Junction depth and gradient of a diffused junction: the σ² trap

Setting and conventions

Antimony diffuses into p-type germanium from the surface x = 0 towards positive x. Sb acts as a donor. The acceptor density NB is uniform, the crystal fills x > 0 and contains no Sb at the start, the diffusivity D is constant, and all dopants are ionised. N(x) is the Sb density. The junction depth xj is defined by N(xj) = NB, and the gradient a is the magnitude of dN/dx at xj, a positive number. The symbol ln is the natural logarithm.

Two boundary conditions are treated:
• Gaussian: a fixed dose Q per area starts at the surface, and no Sb leaves. Ns is the surface density at the end of the anneal.
• erfc: the surface density is held at Ns during the whole anneal.

Data: Ns = 10¹⁸ cm⁻³, NB = 10¹⁶ cm⁻³, t = 3600 s. The diffusivity is an assumed model parameter, D = 10⁻¹² cm²/s, so the depths and gradients below belong to the model. They use √(Dt) = 0.600 µm.

WRONG ATTEMPT (do not copy)

W1. A Gaussian of variance σ² reads N = Ns exp(−x²/(2σ²)).
W2. The diffusion profile has 4Dt in its exponent, so σ² = 4Dt.
W3. Setting N = NB gives xj = σ √(2 ln(Ns/NB)) = √(8Dt ln(Ns/NB)).
W4. Differentiating W1 gives a = NB xj/σ² = NB xj/(4Dt).

Wrong answer: xj = 3.64 µm and a = 2.53 × 10²⁰ cm⁻⁴.

The symptom

Put the profile back into the diffusion equation ∂N/∂t = D ∂²N/∂x² and look at x = 0. For a fixed dose, Q = Ns σ √(π/2), so Ns is proportional to 1/σ. With σ² proportional to t, the surface density falls as t^(−1/2), and

(1/N) ∂N/∂t = −1/(2t) at x = 0.

The curvature of the Gaussian at the surface gives

(D/N) ∂²N/∂x² = −D/σ² at x = 0.

With σ² = 4Dt the second expression is −1/(4t), half of the first. The attempted profile therefore does not obey the equation it is meant to solve. The opposite slip, σ² = Dt, gives −1/t, twice the first expression.

The faulty line

It is W2. The exponent contains 2σ², not σ². Matching 2σ² to 4Dt gives σ² = 2Dt. W1 and the first equality in each of W3 and W4 are correct.

Matching 2σ² to 4Dt fixes the width of the Gaussian, which is plotted here beside the attempted profile with σ² = 4Dt, both for Ns = 10¹⁸ cm⁻³ and √(Dt) = 0.600 µm. The attempted profile falls too slowly: it reaches NB = 10¹⁶ cm⁻³ at 3.64 µm instead of 2.58 µm, and crosses that level less steeply.

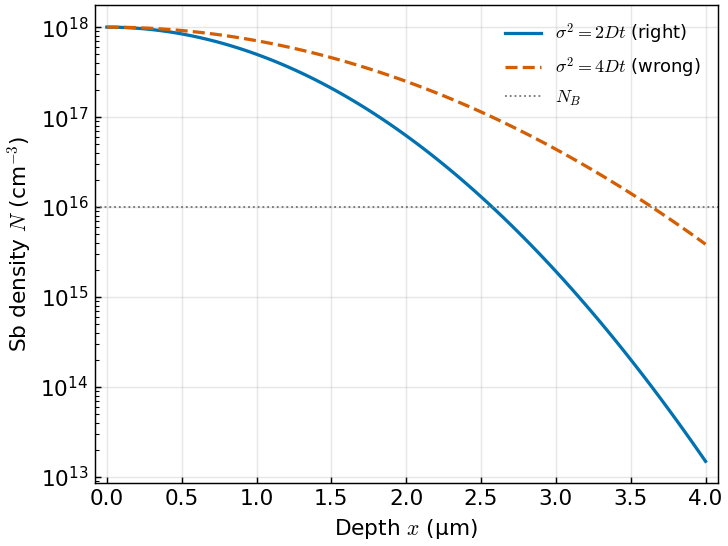

Mended derivation: Gaussian

Leave σ(t) open and write N = (Q/σ) √(2/π) exp(−x²/(2σ²)). Then

∂N/∂t = N (x²/σ² − 1) (dσ/dt)/σ
D ∂²N/∂x² = N (x²/σ² − 1) D/σ²

These agree at every x if σ dσ/dt = D, that is, dσ²/dt = 2D. Since σ = 0 at t = 0, σ² = 2Dt. Hence

N = Ns exp(−x²/(4Dt)), Ns = Q/√(πDt)
xj = 2 √(Dt ln(Ns/NB))
a = NB xj/(2Dt)

Here xj = 2.58 µm and a = 3.58 × 10²⁰ cm⁻⁴.

Mended derivation: erfc

The function N = Ns erfc(x/(2√(Dt))) solves the same equation, equals Ns at the surface and vanishes deep in the crystal. The derivative of erfc(z) is −(2/√π) exp(−z²), so

erfc(xj/(2√(Dt))) = NB/Ns
a = Ns exp(−xj²/(4Dt))/√(πDt)

The first line is solved numerically: xj/(2√(Dt)) = 1.82, so xj = 2.19 µm and a = 3.41 × 10²⁰ cm⁻⁴.

The slip can enter here too. With the shorthand σ = √(2Dt), the argument of erfc is x/(σ√2). Both profiles depend on position through x/σ, so at fixed Ns and NB a wrong σ multiplies xj by the same factor and divides a by it.

What the gradient does to the junction

Define the local decay length L = NB/a. For the Gaussian, L = 2Dt/xj = 0.280 µm; for the erfc profile, L = 0.293 µm.

Let s = x − xj. Near the junction, replace the donor profile by the exponential with the same value and slope, NB exp(−s/L). In the depletion approximation the charge density is qNB [exp(−s/L) − 1] between s = −αL and s = βL, and zero outside. The width is W = wL with w = α + β.

Zero total charge requires exp(α) − exp(−β) = w, so β = ln[(exp(w) − 1)/w]. The field vanishes at both edges. Integrating it by parts gives the potential drop φ from the n side to the p side, with ε the permittivity:

φ = (qNB L²/ε) ∫ y (1 − exp(−y)) dy, from y = −α to y = β
φ = (qNB L²/ε) [(w²/2) coth(w/2) − w]

The two limits follow:
• W ≪ L: φ = q a W³/(12ε), the linearly graded junction.
• W ≫ L: φ = q NB W²/(2ε), the one-sided abrupt junction.

The first correction multiplies the linear-grade φ by 1 − w²/60.

Take the Gaussian case with an assumed total drop φ = 0.4 V (built-in plus reverse bias) and the relative static permittivity of Ge, 16.2 (300 K, compiled value, Ioffe Institute). The full relation gives W = 0.502 µm, or W/L = 1.80. The linear-grade formula gives 0.493 µm and the abrupt formula 0.268 µm. Although W exceeds L, the linear-grade value is the closer one, because w²/60 is 0.054.

The exponential replacement can be checked for the Gaussian. Its donor profile is NB exp(−s/L) exp(−s²/(4Dt)), and the replacement drops the last factor. Across this layer that factor lies between 0.944 and 1.

Size of the error

Gaussian case, same Ns, NB, D, t and φ:

σ² = Dt (wrong): xj = 1.82 µm, a = 5.06 × 10²⁰ cm⁻⁴, W = 0.452 µm
σ² = 2Dt (right): xj = 2.58 µm, a = 3.58 × 10²⁰ cm⁻⁴, W = 0.502 µm
σ² = 4Dt (wrong): xj = 3.64 µm, a = 2.53 × 10²⁰ cm⁻⁴, W = 0.560 µm

Taking 4Dt makes the junction 41 % too deep, an error of 1.07 µm, and the gradient 29 % too small. The depletion width comes out 12 % too large. Taking Dt makes the junction 29 % too shallow and the gradient 41 % too large.

The depth and gradient errors are factors of √2 for both profiles, whatever the values of Ns, NB, D and t. The error in W is smaller: in the linear-grade limit W varies as a^(−1/3), so a factor √2 in a becomes a factor 2^(1/6) in W.